# Multipole expansion of a vector plane wave: notes in the margin

For real $k>0$ and $\lambda=\pm1$, a circularly polarized plane wave has the expansion

$$\mathbf e_\lambda e^{ikz}=-\sqrt{2\pi}\sum_{J=1}^{\infty}i^J\sqrt{2J+1}\,\big[\lambda\,\mathbf M_{J\lambda}(\mathbf r)+\mathbf N_{J\lambda}(\mathbf r)\big].\tag{1}$$

Each note below attaches to one piece of this formula. Read in order, the notes prove it, turn it to an arbitrary direction and apply it to a sphere.

### 1. At the symbols: the conventions that fix the signs

The time factor is $e^{-i\omega t}$. The spherical basis is $\mathbf e_{\pm1}=\mp(\hat{\mathbf x}\pm i\hat{\mathbf y})/\sqrt2$, $\mathbf e_0=\hat{\mathbf z}$. The dot product contains no complex conjugation; a star is written where one is meant. Angular momenta are in units of $\hbar$, with $\mathbf L=-i\,\mathbf r\times\nabla$ and $L_\pm=L_x\pm iL_y$. The spherical harmonics are orthonormal and carry the Condon–Shortley phase, so that

$$L_\pm Y_{JM}=\sqrt{J(J+1)-M(M\pm1)}\;Y_{J,M\pm1},\qquad Y_{JM}(\hat{\mathbf z})=\delta_{M0}\sqrt{\frac{2J+1}{4\pi}}.\tag{2}$$

For $J\ge1$ and $|M|\le J$, the vector harmonic and the magnetic and electric multipole fields are defined by

$$\mathbf X_{JM}=\frac{\mathbf LY_{JM}}{\sqrt{J(J+1)}},\qquad \mathbf M_{JM}=j_J(kr)\,\mathbf X_{JM}(\hat{\mathbf r}),\qquad \mathbf N_{JM}=\frac1k\nabla\times\mathbf M_{JM}.\tag{3}$$

Here $j_J$ is the spherical Bessel function regular at the origin. Bold $\mathbf M$ is a field and italic $M$ is a projection.

### 2. At the letter λ: why it is a helicity

The spin-1 operator along a unit vector $\mathbf n$ acts on a vector $\mathbf v$ as $(\mathbf n\cdot\mathbf S)\mathbf v=i\,\mathbf n\times\mathbf v$. A polarization vector $\mathbf e$ therefore has helicity $\lambda$ for propagation along $\hat{\mathbf k}$ if

$$i\,\hat{\mathbf k}\times\mathbf e=\lambda\,\mathbf e.\tag{4}$$

The dot product of (4) with $\hat{\mathbf k}$ shows that $\mathbf e$ is transverse when $\lambda=\pm1$. Since $\hat{\mathbf z}\times(\hat{\mathbf x}\pm i\hat{\mathbf y})=\mp i(\hat{\mathbf x}\pm i\hat{\mathbf y})$, the vector $\mathbf e_\lambda$ satisfies (4) for $\hat{\mathbf k}=\hat{\mathbf z}$. On a plane wave the curl acts as $i\mathbf k\times$, so $k^{-1}\nabla\times$ is the helicity operator for transverse fields of wave number $k$.

### 3. At the lower limit: why the sum starts at J = 1

Let $\nabla_S$ be the gradient on the unit sphere, whose points are $\mathbf n$. Then $\mathbf L=-i\,\mathbf n\times\nabla_S$ and $\mathbf n\times\mathbf L=i\nabla_S$. Thus $\mathbf X_{JM}$ is tangent to the sphere, and so is its partner

$$\mathbf Z_{JM}=i\,\mathbf n\times\mathbf X_{JM}=-\frac{\nabla_SY_{JM}}{\sqrt{J(J+1)}}.\tag{5}$$

These fields are orthonormal. Because $\mathbf L$ is Hermitian,

$$\int\mathbf X_{J'M'}^*\cdot\mathbf X_{JM}\,d\Omega=\frac{\int Y_{J'M'}^*\,\mathbf L^2Y_{JM}\,d\Omega}{\sqrt{J'(J'+1)J(J+1)}}=\delta_{JJ'}\delta_{MM'}.$$

The operation $i\,\mathbf n\times$ preserves the Hermitian product of tangent vectors, so the $\mathbf Z_{JM}$ are orthonormal too. A mixed product is proportional to $\int\nabla_SY_{J'M'}^*\cdot(\mathbf n\times\nabla_SY_{JM})\,d\Omega$. It vanishes on integration by parts, since $\mathbf n\times\nabla_SY_{JM}$ has zero surface divergence.

They are also complete among tangent fields. By the Helmholtz–Hodge theorem, a smooth tangent field on the sphere can be written as $\nabla_Sf+\mathbf n\times\nabla_Sg$ with smooth scalars $f$ and $g$. The spherical-harmonic series of a smooth function converges uniformly together with its derivatives. Expanding $f$ and $g$ therefore gives a uniformly convergent series in $\mathbf Z_{JM}$ and $\mathbf X_{JM}$. The constant $Y_{00}$ has zero gradient and drops out, which leaves $J\ge1$.

### 4. At M and N: what the curl does

The scalar $w=j_J(kr)Y_{JM}$ obeys $(\nabla^2+k^2)w=0$. The operator $\mathbf L$ commutes with $\nabla^2$ and with functions of $r$, so $\mathbf M_{JM}=\mathbf Lw/\sqrt{J(J+1)}$ obeys the same equation. Its divergence vanishes because $\mathbf Lw=i\nabla\times(\mathbf rw)$. Hence $\nabla\times\nabla\times\mathbf M_{JM}=k^2\mathbf M_{JM}$, and with the indices suppressed

$$\nabla\times\mathbf M=k\mathbf N,\qquad\nabla\times\mathbf N=k\mathbf M,\qquad\nabla\times(\lambda\mathbf M+\mathbf N)=\lambda k\,(\lambda\mathbf M+\mathbf N).\tag{6}$$

Each bracket in (1) thus has the helicity of the plane wave.

To obtain the components of $\mathbf N$, use $\nabla\cdot(\mathbf rw)=3w+r\partial_rw$ and $\nabla^2(\mathbf rw)=2\nabla w-k^2\mathbf rw$. They give

$$\nabla\times\mathbf Lw=i\,\nabla\times\nabla\times(\mathbf rw)=i\big[\nabla\,\partial_r(rw)+k^2\mathbf rw\big].$$

The radial part simplifies by the Bessel equation, $\partial_r^2(rj_J)+k^2rj_J=J(J+1)j_J/r$, and the tangential part by $i\nabla_S=\hat{\mathbf r}\times\mathbf L$. With $\rho=kr$ and a prime for the derivative with respect to the argument,

$$\mathbf N_{JM}=i\sqrt{J(J+1)}\,\frac{j_J(\rho)}{\rho}\,Y_{JM}\,\hat{\mathbf r}+\frac{[\rho j_J(\rho)]'}{\rho}\,\hat{\mathbf r}\times\mathbf X_{JM}.\tag{7}$$

The property of $j_J$ used here is its differential equation. Equations (6) and (7) therefore hold for complex $k$ as well, and at $r>0$ with a spherical Hankel function in place of $j_J$.

### 5. At the factor i^J: multipole fields are sums of plane waves

Take as known the Rayleigh expansion of a scalar plane wave,

$$e^{ik\mathbf n\cdot\mathbf r}=4\pi\sum_{J=0}^\infty\sum_{M=-J}^{J}i^Jj_J(kr)\,Y_{JM}^*(\mathbf n)\,Y_{JM}(\hat{\mathbf r}).$$

Multiplying by one harmonic and integrating over $\mathbf n$ gives

$$\int Y_{JM}(\mathbf n)\,e^{ik\mathbf n\cdot\mathbf r}\,d\Omega_n=4\pi i^Jj_J(kr)\,Y_{JM}(\hat{\mathbf r}).$$

Now apply $\mathbf L_r$, the angular momentum operator in the variable $\mathbf r$. On the exponential it produces the factor $k\,\mathbf r\times\mathbf n$, whereas $\mathbf L_n$, acting on $\mathbf n$, produces $k\,\mathbf n\times\mathbf r$. Under the integral, $\mathbf L_r$ may therefore be replaced by $-\mathbf L_n$ acting on the exponential. Rotations preserve $d\Omega_n$, so $\int\mathbf L_n(fg)\,d\Omega_n=0$, and moving $\mathbf L_n$ onto $Y_{JM}$ costs a second minus sign. Division by $\sqrt{J(J+1)}$ gives the first of the relations

$$\int\mathbf X_{JM}(\mathbf n)\,e^{ik\mathbf n\cdot\mathbf r}d\Omega_n=4\pi i^J\,\mathbf M_{JM}(\mathbf r),\qquad\int\mathbf Z_{JM}(\mathbf n)\,e^{ik\mathbf n\cdot\mathbf r}d\Omega_n=4\pi i^J\,\mathbf N_{JM}(\mathbf r).\tag{8}$$

The second follows from the first on applying $k^{-1}\nabla\times$, which inserts $i\,\mathbf n\times$ under the integral.

### 6. At the equals sign: why no third family of fields appears

Fix the point $\mathbf r$ and a constant vector $\mathbf v$, and consider

$$\mathbf F(\mathbf n)=\big[\mathbf v-\mathbf n(\mathbf n\cdot\mathbf v)\big]\,e^{ik\mathbf n\cdot\mathbf r}.$$

This is a smooth tangent field on the sphere of directions. By note 3 it can be expanded in the conjugate fields $\mathbf X_{JM}^*$ and $\mathbf Z_{JM}^*$, which are complete and orthonormal because the original fields are. The coefficients are $\int\mathbf X_{JM}\cdot\mathbf F\,d\Omega_n$ and $\int\mathbf Z_{JM}\cdot\mathbf F\,d\Omega_n$. The term along $\mathbf n$ contributes to neither, so (8) evaluates both:

$$\mathbf F(\mathbf n)=4\pi\sum_{J\ge1,\,M}i^J\big[(\mathbf v\cdot\mathbf M_{JM})\,\mathbf X_{JM}^*(\mathbf n)+(\mathbf v\cdot\mathbf N_{JM})\,\mathbf Z_{JM}^*(\mathbf n)\big].$$

Set $\mathbf n=\hat{\mathbf k}$, write $\mathbf k=k\hat{\mathbf k}$, and take the dot product with any $\mathbf e$ perpendicular to $\hat{\mathbf k}$. The left side becomes $(\mathbf v\cdot\mathbf e)e^{i\mathbf k\cdot\mathbf r}$. Since $\mathbf v$ is arbitrary, it can be removed from both sides:

$$\mathbf e\,e^{i\mathbf k\cdot\mathbf r}=4\pi\sum_{J\ge1,\,M}i^J\Big[\big(\mathbf e\cdot\mathbf X_{JM}^*(\hat{\mathbf k})\big)\mathbf M_{JM}+\big(\mathbf e\cdot\mathbf Z_{JM}^*(\hat{\mathbf k})\big)\mathbf N_{JM}\Big].\tag{9}$$

The two families thus suffice for a transverse wave. By note 3 the series converges at every fixed $\mathbf r$, uniformly in $\hat{\mathbf k}$.

### 7. At the bracket: why both families have equal weight

Let $\mathbf e$ satisfy (4). Conjugating (5) and permuting the triple product gives

$$\mathbf e\cdot\mathbf Z_{JM}^*=-i\,\mathbf e\cdot(\hat{\mathbf k}\times\mathbf X_{JM}^*)=\mathbf X_{JM}^*\cdot(i\,\hat{\mathbf k}\times\mathbf e)=\lambda\,\mathbf e\cdot\mathbf X_{JM}^*.$$

The two coefficients in (9) differ by the factor $\lambda$, and (9) becomes

$$\mathbf e\,e^{i\mathbf k\cdot\mathbf r}=4\pi\sum_{J\ge1,\,M}i^J\big(\mathbf e\cdot\mathbf X_{JM}^*(\hat{\mathbf k})\big)\big[\mathbf M_{JM}+\lambda\mathbf N_{JM}\big].\tag{10}$$

### 8. At the index M = λ and the leading minus sign

Take $\hat{\mathbf k}=\hat{\mathbf z}$ and $\mathbf e=\mathbf e_\lambda$. The coefficient in (10) is the complex conjugate of $\mathbf e_\lambda^*\cdot\mathbf X_{JM}(\hat{\mathbf z})$. From the basis of note 1,

$$\mathbf e_\lambda^*\cdot\mathbf L=-\frac{\lambda}{\sqrt2}\,(L_x-i\lambda L_y).$$

By (2), the operator in parentheses turns $Y_{JM}$ into $\sqrt{J(J+1)-M(M-\lambda)}\,Y_{J,M-\lambda}$. At the pole this vanishes unless $M=\lambda$. For $M=\lambda$ the square root is $\sqrt{J(J+1)}$ and cancels the normalization in (3). The result is real:

$$\mathbf e_\lambda\cdot\mathbf X_{JM}^*(\hat{\mathbf z})=-\lambda\,\delta_{M\lambda}\sqrt{\frac{2J+1}{8\pi}}.\tag{11}$$

Insert (11) into (10). The constants combine as $4\pi/\sqrt{8\pi}=\sqrt{2\pi}$, and $\lambda(\mathbf M+\lambda\mathbf N)=\lambda\mathbf M+\mathbf N$ because $\lambda^2=1$. This proves (1). Its leading minus sign comes from the factor $-\lambda$ in the definition of $\mathbf e_\lambda$.

The origin provides a check on sign and normalization. Since $j_J\propto\rho^J$ for small $\rho$, all the $\mathbf M_{JM}$, and the $\mathbf N_{JM}$ with $J\ge2$, vanish there. With $j_1\to\rho/3$ and $rY_{1M}=\sqrt{3/4\pi}\;\mathbf e_M\cdot\mathbf r$, equation (7) gives

$$\mathbf N_{1M}(0)=\frac{i\sqrt2}{3}\,\nabla(rY_{1M})=\frac{i\,\mathbf e_M}{\sqrt{6\pi}}.$$

The right side of (1) is then $-\sqrt{2\pi}\cdot i\sqrt3\cdot i\,\mathbf e_\lambda/\sqrt{6\pi}=\mathbf e_\lambda$, which equals the left side at $\mathbf r=0$.

Each partial sum of (1) follows the plane wave outward from the origin and peels away as $kz$ approaches the highest $J$ retained. The figure compares $\cos kz$ with the real part of the $\mathbf e_\lambda$ component of the sums through $J=1$, 3 and 5 on the positive $z$ axis, where (7) and (11) reduce the term of order $J$ to $\tfrac12 i^J(2J+1)\{j_J-i[\rho j_J]'/\rho\}$ with $\rho=kz$, for either helicity. The dipole fields alone describe the wave only where $kz$ is small, and a larger region needs more multipoles.

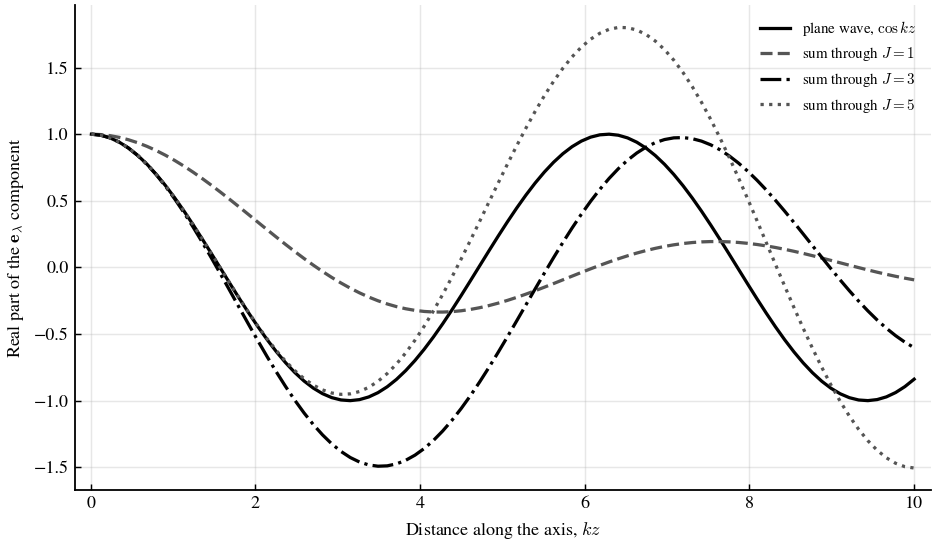

### 9. At the z axis: turning to a general direction

Let $\hat{\mathbf k}$ have polar angles $\theta_k,\varphi_k$. The active rotation $R=R_z(\varphi_k)R_y(\theta_k)$ takes $\hat{\mathbf z}$ to $\hat{\mathbf k}$, and takes $\hat{\mathbf x},\hat{\mathbf y}$ to the polar unit vectors $\hat{\boldsymbol\theta}_k,\hat{\boldsymbol\varphi}_k$. Define

$$\mathbf e_\lambda(\hat{\mathbf k})=R\,\mathbf e_\lambda=-\frac{\lambda}{\sqrt2}\big(\hat{\boldsymbol\theta}_k+i\lambda\hat{\boldsymbol\varphi}_k\big).$$

This vector satisfies (4), since proper rotations preserve cross products. The Wigner matrices are defined by

$$Y_{J\lambda}(R^{-1}\hat{\mathbf r})=\sum_MD^J_{M\lambda}(\hat{\mathbf k})\,Y_{JM}(\hat{\mathbf r}),\qquad D^J_{M\lambda}(\hat{\mathbf k})=\langle JM|e^{-i\varphi_kJ_z}e^{-i\theta_kJ_y}|J\lambda\rangle.$$

A vector field rotates as $\mathbf E(\mathbf r)\to R\,\mathbf E(R^{-1}\mathbf r)$. The gradient, the cross product with $\mathbf r$ and the curl commute with proper rotations, and $j_J(kr)$ is unchanged by them. The fields $\mathbf M_{JM}$ and $\mathbf N_{JM}$ therefore transform with the same matrix as $Y_{JM}$. This identifies $J$ and $M$ as their total angular momentum and its projection.

Rotate both sides of (1), using $\hat{\mathbf z}\cdot R^{-1}\mathbf r=\hat{\mathbf k}\cdot\mathbf r$ on the left:

$$\boxed{\;\mathbf e_\lambda(\hat{\mathbf k})\,e^{i\mathbf k\cdot\mathbf r}=-\sqrt{2\pi}\sum_{J=1}^\infty i^J\sqrt{2J+1}\sum_{M=-J}^{J}D^J_{M\lambda}(\hat{\mathbf k})\big[\lambda\,\mathbf M_{JM}+\mathbf N_{JM}\big]\;}\tag{12}$$

Comparison with (10) generalizes (11) to

$$\mathbf e_\lambda(\hat{\mathbf k})\cdot\mathbf X_{JM}^*(\hat{\mathbf k})=-\lambda\sqrt{\frac{2J+1}{8\pi}}\;D^J_{M\lambda}(\hat{\mathbf k}).$$

A third Euler angle $\gamma$, a turn about $\hat{\mathbf k}$, would multiply both sides of (12) by $e^{-i\lambda\gamma}$. Setting it to zero fixes the phase of the polarization vector. Unitarity gives $\sum_M|D^J_{M\lambda}|^2=1$, so the squared amplitudes of either family at a given $J$ add up to $2\pi(2J+1)$ for every direction of incidence.

### 10. At each term: what a sphere does to it

Let (12) be the electric field incident on a sphere of radius $r_0$, centred at the origin in vacuum. The sphere is homogeneous, isotropic and nonmagnetic, with local relative permittivity $\varepsilon$ and no free surface current. Put $m=\sqrt\varepsilon$ and $x=kr_0$.

The scattered field must be outgoing and the interior field regular. Let a superscript $h$ mark fields built with the outgoing Hankel function $h_J=h_J^{(1)}$. Each bracket of (12) is then replaced by

$$\lambda\big(\mathbf M-b_J\mathbf M^h\big)+\big(\mathbf N-a_J\mathbf N^h\big)\quad\text{outside},\qquad\lambda\,p_J\mathbf M+q_J\mathbf N\quad\text{inside},$$

with wave number $mk$ in the interior fields. The magnetic field follows from $i\omega\mu_0\mathbf H=\nabla\times\mathbf E$ and (6).

The tangential parts of $\mathbf E$ and $\mathbf H$ are continuous at $r_0$. By (3) and (7) they lie along $\mathbf X_{JM}$ and $\hat{\mathbf r}\times\mathbf X_{JM}$, so orthogonality separates the conditions by $J$, $M$ and family. With $\psi_J(x)=xj_J(x)$ and $\xi_J(x)=xh_J(x)$ they read

$$\psi_J(x)-a_J\xi_J(x)=q_J\psi_J(mx),\qquad\psi_J'(x)-a_J\xi_J'(x)=\frac{q_J}{m}\psi_J'(mx),$$

$$\psi_J(x)-b_J\xi_J(x)=\frac{p_J}{m}\psi_J(mx),\qquad\psi_J'(x)-b_J\xi_J'(x)=p_J\psi_J'(mx).$$

Neither $M$ nor $\lambda$ appears. Dividing the two equations of each line eliminates the interior amplitude. With $G_J=\psi_J'(mx)/\psi_J(mx)$, and the other functions taken at $x$, the Mie coefficients are

$$a_J=\frac{m\psi_J'-G_J\psi_J}{m\xi_J'-G_J\xi_J},\qquad b_J=\frac{\psi_J'-mG_J\psi_J}{\xi_J'-mG_J\xi_J}.\tag{13}$$

### 11. At the weight 2π(2J+1): cross sections

As $\rho\to\infty$, $h_J\to(-i)^{J+1}e^{i\rho}/\rho$. By (3), (5) and (7), $\mathbf M^h$ and $\mathbf N^h$ tend to this factor times $\mathbf X_{JM}$ and $\mathbf Z_{JM}$ respectively. These are orthonormal, so the powers of different multipoles add. An outgoing multipole of unit amplitude carries a power equal to $1/k^2$ times the intensity of the unit plane wave. The weight found in note 9 then gives

$$\sigma_{\rm sca}=\frac{2\pi}{k^2}\sum_J(2J+1)\big(|a_J|^2+|b_J|^2\big).\tag{14}$$

For absorption, write $j_J=(h_J+h_J^*)/2$ at real $\rho$. Relative to its incident amplitude, an electric multipole has incoming amplitude $\tfrac12$ and outgoing amplitude $\tfrac12-a_J$. Far away, the magnetic fields of these two parts are proportional to $\mp\hat{\mathbf r}\times\mathbf E$, so their interference cancels in the time-averaged radial flux. The net inward flux is proportional to $\tfrac14-|\tfrac12-a_J|^2=\operatorname{Re}a_J-|a_J|^2$. The same holds for $b_J$, and therefore

$$\sigma_{\rm abs}=\frac{2\pi}{k^2}\sum_J(2J+1)\big(\operatorname{Re}a_J-|a_J|^2+\operatorname{Re}b_J-|b_J|^2\big).\tag{15}$$

The helicity content of the scattered wave follows from the identity

$$\lambda b_J\mathbf M^h+a_J\mathbf N^h=\frac{a_J+b_J}{2}\big(\lambda\mathbf M^h+\mathbf N^h\big)+\frac{a_J-b_J}{2}\big(-\lambda\mathbf M^h+\mathbf N^h\big).$$

By (6), the last bracket has helicity $-\lambda$. The far-field patterns $\pm\lambda\mathbf X_{JM}+\mathbf Z_{JM}$ are orthogonal and each has squared norm 2. The cross section for scattering with reversed helicity is thus

$$\sigma_{\rm flip}=\frac{\pi}{k^2}\sum_J(2J+1)\,|a_J-b_J|^2.\tag{16}$$

It vanishes if $a_J=b_J$ for all $J$, and it equals $\sigma_{\rm sca}/2$ if all $b_J$ vanish.

### 12. In numbers: a model of a gold nanosphere

Represent a gold sphere of diameter 100 nm by a model metal sphere obeying the premises of note 10, lit at a vacuum wavelength of 530 nm. Its permittivity is assumed to have real part −5 and imaginary part 2. The results belong to this model and are not data for gold.

The size parameter is $x$ = 0.593, and $m$ has real part 0.439 and imaginary part 2.28. Equation (13) and the individual terms of (14) and (15) give:

| Multipole | Real part | Imaginary part | Scattering (nm²) | Absorption (nm²) |
|---|---|---|---|---|
| Electric dipole, $a_1$ | 0.205 | −0.229 | 1.27 × 10⁴ | 1.48 × 10⁴ |
| Magnetic dipole, $b_1$ | 0.00213 | 0.00769 | 8.54 | 277 |
| Electric quadrupole, $a_2$ | 8.67 × 10⁻⁴ | −0.00387 | 3.52 | 190 |
| Magnetic quadrupole, $b_2$ | 2.61 × 10⁻⁵ | 8.67 × 10⁻⁵ | 0.00183 | 5.84 |

Summing through $J=4$ gives $\sigma_{\rm sca}$ = 1.27 × 10⁴ nm² and $\sigma_{\rm abs}$ = 1.53 × 10⁴ nm². Adding $J=5$ leaves the printed figures unchanged.

The incident wave contains the electric and magnetic dipole fields with equal weight, yet the electric dipole carries 99.9 percent of the scattered power, because $|a_1|$ is nearly forty times $|b_1|$ and the higher multipoles together scatter less than the magnetic dipole. By (16), a fraction 0.514 of the scattered power has reversed helicity, close to the value $1/2$ of a pure electric dipole.

For incidence with $\lambda=+1$ at $\theta_k=\pi/3$, the totals are the same, and (12) distributes the electric-dipole scattering over $M=1,0,-1$ with the weights

$$|D^1_{M1}|^2=\cos^4\frac{\theta_k}{2},\qquad\frac12\sin^2\theta_k,\qquad\sin^4\frac{\theta_k}{2}.$$

The three partial cross sections are 7120 nm², 4740 nm² and 791 nm², in that order.